# Cycles to the onset of tin recrystallisation: limits and scaling

**Student:** The claim is that a joint starts to recrystallise after $N_0=2g/(RxW)$ cycles. Dimensional analysis could have told me that.

**Lecturer:** Test it. $W$ is the hysteresis energy per volume and cycle, $g$ the boundary energy per area, $R$ the half-width of a pinned boundary segment, and $x$ the fraction of $W$ that is stored. Three dimensional quantities built from energy and length leave one group, $g/(RW)$. So

$$N_0=F\!\left(\frac{g}{RW},\,x\right).$$

Storage enters through the product $xW$, which reduces this to $F(g/(RxW))$. If every cycle adds the same energy and none is lost, the count is the threshold energy divided by $xW$, so $F$ is linear. The factor 2 must come from geometry.

**Student:** Then derive the 2. Why should a hemisphere matter?

**Lecturer:** Premises: $g$ is isotropic, the segment is pinned on a circular rim of radius $R$, and it bulges as a spherical cap of height $h$ into tin with uniform stored energy density $U$. The swept volume retains no stored energy, the grain has room for the bulge, and thermal crossing of barriers is left out. The cap has area $\pi(R^2+h^2)$ and volume $\pi h(3R^2+h^2)/6$. Relative to the flat segment,

$$\Delta G=\pi g h^2-\frac{\pi U h}{6}(3R^2+h^2),$$

$$\frac{d\Delta G}{dh}=2\pi g h-\frac{\pi U}{2}(R^2+h^2).$$

Equilibrium requires $U=4gh/(R^2+h^2)$. The right side has its maximum, $2g/R$, at $h=R$, which is the hemisphere.

**Student:** Could the boundary get stuck again after the hemisphere?

**Lecturer:** At $U=2g/R$ the slope is $-(\pi g/R)(R-h)^2$, which is nowhere positive. A larger $U$ makes it negative at every height. Growth then has no barrier, so the threshold is

$$U_c=\frac{2g}{R}.$$

**Student:** And below it, does nothing happen?

**Lecturer:** The segment bows to a stable height. With $s=U/U_c<1$, the smaller equilibrium root is

$$\frac hR=\frac{1-\sqrt{1-s^2}}{s}.$$

For small $s$ this is $s/2+s^3/8+\dots$. Close to threshold it is $1-\sqrt{2(1-s)}+\dots$, so the height rises with unbounded slope as $s\to1$.

## Where a power law acquires regimes

**Student:** $N_0$ is a pure power law. It has no small or large regime in any parameter, so what is there to study?

**Lecturer:** Relax the premise that no stored energy is lost between cycles, and admit recovery. Let a fraction rate $k$ per cycle of the stored energy be lost. With a continuous cycle number $n$ and $U(0)=0$,

$$\frac{dU}{dn}=xW-kU,\qquad U(n)=\frac{xW}{k}\left(1-e^{-kn}\right).$$

Setting $U(N)=2g/R$ gives

$$N=-\frac{1}{k}\ln(1-\lambda),\qquad \lambda=kN_0=\frac{2gk}{RxW}.$$

All four original parameters act through $\lambda$ at fixed $k$.

**Student:** If $k$ is far below one, surely I can drop it.

**Lecturer:** The comparison is between $k$ and $1/N_0$, not between $k$ and one. For small $\lambda$,

$$N=N_0\left(1+\frac{\lambda}{2}+\frac{\lambda^2}{3}+\dots\right).$$

Every term is positive, so recovery delays the onset. This is the regime of large $R$, $x$ or $W$, and of small $g$ or $k$.

**Student:** And the opposite regime?

**Lecturer:** The stored energy saturates at $xW/k$. For $\lambda\ge1$ that ceiling does not exceed $2g/R$, and there is no onset at any cycle number. To see the approach, put $R=R_c(1+\eta)$ with

$$R_c=\frac{2gk}{xW}.$$

Then $\lambda=1/(1+\eta)$ and

$$N=\frac1k\ln\frac{1+\eta}{\eta}=\frac1k\left(\ln\frac1\eta+\eta+\dots\right).$$

The same expression holds when $x$ or $W$ lies a fraction $\eta$ above its critical value. For $g$ a fraction $\eta$ below its critical value, $N=(1/k)\ln(1/\eta)$. For $k=(1-\eta)/N_0$, $N=N_0\ln(1/\eta)/(1-\eta)$.

**Student:** So what exponent would I read from a log-log plot of $N$ against $W$?

**Lecturer:** A local one, $-S$, with

$$S=\frac{\lambda}{(1-\lambda)\,[-\ln(1-\lambda)]}=1+\frac{\lambda}{2}+\dots$$

It is $-S$ for $R$, $x$ and $W$, $+S$ for $g$, and $S-1$ for $k$. The simple law is the limit $S\to1$, and $S$ diverges as $\lambda\to1$.

**Student:** Where is the crossover, then? A smooth function has no corner.

**Lecturer:** So we define one: the point where recovery doubles the count, $N=2N_0$. This requires $-\ln(1-\lambda)=2\lambda$, whose nonzero root is $\lambda_2=$ 0.797.

**Student:** At the other end your formula gives a fraction of a cycle. That cannot be a count.

**Lecturer:** Check the threshold at the ends of complete cycles. The first count at which $U$ exceeds $2g/R$ is

$$n_{\rm on}=\lfloor N\rfloor+1.$$

Rounding adds at most one cycle, a relative correction of at most $1/N$. The count becomes 1 when $N<1$, or

$$\lambda<1-e^{-k},\qquad N_0<\frac{1-e^{-k}}{k}=1-\frac k2+\dots$$

There are thus two hard limits: onset by the end of the first cycle below $\lambda=1-e^{-k}$, and no onset from $\lambda=1$ upward.

## Particles set the half-width

**Student:** You vary $R$ freely. Suppose instead that dispersed Ag₃Sn particles pin the boundary and so set $R$.

**Lecturer:** Then express $R$ through them. Take equal spheres of radius $a$ and volume fraction $f$, fixed during cycling, and treat the boundary as a random planar section. The mean area of a sphere's section is $2\pi a^2/3$, and the area fraction equals $f$. The number of sections per area is therefore $3f/(2\pi a^2)$.

As a closure of the model, assign each section a square cell, so that the spacing is $a\sqrt{2\pi/(3f)}$. Subtract the mean section diameter, $\pi a/2$, and take half of the remaining gap:

$$R=a\,c(f),\qquad c(f)=\sqrt{\frac{\pi}{6f}}-\frac{\pi}{4}.$$

A positive gap requires $f<8/(3\pi)$.

**Student:** Does that produce another scaling law?

**Lecturer:** Yes. With $q=\sqrt{6f/\pi}$,

$$N_0=\frac{2g}{axW}\,\frac{q}{1-\pi q/4}
=\frac{2g}{axW}\,q\left(1+\frac{\pi q}{4}+\dots\right).$$

In the dilute limit $N_0\propto\sqrt f/a$. At larger $f$ the finite particle size narrows the gap and raises $N_0$ above the square-root law. At fixed $f$, coarser particles widen the gap and bring the onset forward.

## Numbers for a model joint

**Student:** Put numbers in. I suspect that recovery will turn out to be decoration.

**Lecturer:** Consider a model tin joint with these assumed parameters: $g=$ 0.2 J/m², $W=$ 2 × 10⁵ J/m³ per cycle, $x=$ 0.02, $k=$ 0.002 per cycle, $a=$ 250 nm and $f=$ 0.04. All results below belong to this model.

The half-width is $R=$ 708 nm and the threshold is $U_c=$ 5.65 × 10⁵ J/m³. Each cycle stores 4000 J/m³ before recovery. Hence:

- without recovery, $N_0=$ 141.2;
- the recovery group is $\lambda=$ 0.282;
- the series through $\lambda^2$ gives $N=$ 164.9;
- the logarithm gives $N=$ 165.9, so $n_{\rm on}=$ 166;
- the local exponent is $S=$ 1.19.

Recovery lengthens the count by 17.5 percent, although it removes 0.200 percent of the stored energy per cycle.

**Student:** And the dilute particle law?

**Lecturer:** Its leading term gives $N_0=$ 110.6. The first correction raises this to 134.6, against 141.2 from the full gap formula.

**Student:** Now show me how far each parameter can move before the regime changes.

**Lecturer:** Change one at a time and hold the others at their assumed values. In the rows for $a$ and $f$, $R$ follows from the gap formula.

| Parameter | No onset | Recovery doubles the count | Onset by end of first cycle |
|---|---|---|---|
| $R$ (nm) | ≤ 200 | 251 | > 1.00 × 10⁵ |
| $W$ (J/m³) | ≤ 5.65 × 10⁴ | 7.09 × 10⁴ | > 2.83 × 10⁷ |
| $x$ | ≤ 0.00565 | 0.00709 | excluded by $x\le1$ |
| $g$ (J/m²) | ≥ 0.708 | 0.564 | < 0.00141 |
| $k$ (per cycle) | ≥ 0.00708 | 0.00564 | excluded by $N\ge N_0>1$ |
| $a$ (nm) | ≤ 70.6 | 88.6 | > 3.53 × 10⁴ |
| $f$ | ≥ 0.208 | 0.164 | < 3.25 × 10⁻⁶ |

**Student:** Why is $x$ excluded from the last column? Store everything and be done in one cycle.

**Lecturer:** The first-cycle limit would require $x>$ 2.83, which is more than the whole loop energy. With $x=1$ the count is still 3.

**Student:** One last objection. If I double the particle radius at fixed $f$, $R$ doubles, so the life to onset halves. I don't need your logarithm for that.

**Lecturer:** $N_0$ halves, but $\lambda$ halves too, so the delay from recovery shrinks as well. The model gives $N=$ 76.12, less than half of 165.9. The inverse law in $R$ is the limit $\lambda\to0$; at finite $\lambda<1$ the dependence is steeper, and at $\lambda=1$ the onset disappears.

How wide must a pinned segment be for onset to come after $N$ cycles? The plot gives its half-width $R$ with and without recovery, at fixed $g=$ 0.2 J/m², $W=$ 2 × 10⁵ J/m³ per cycle and $x=$ 0.02, with $k=$ 0.002 per cycle where recovery acts. The curves nearly coincide at small $N$, but at large $N$ the one with recovery levels off at $R_c=$ 200 nm, while the inverse law keeps falling.

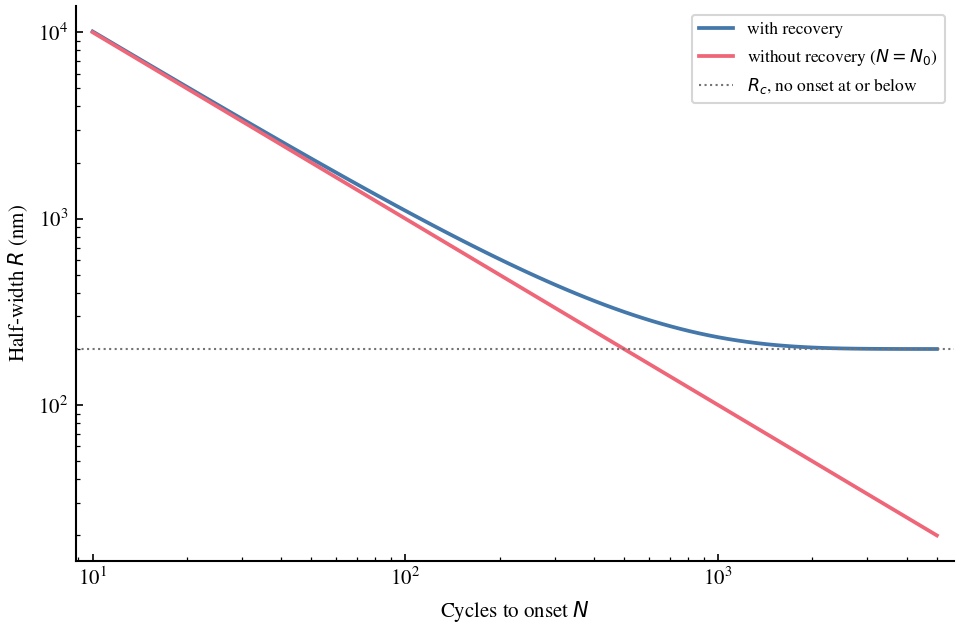

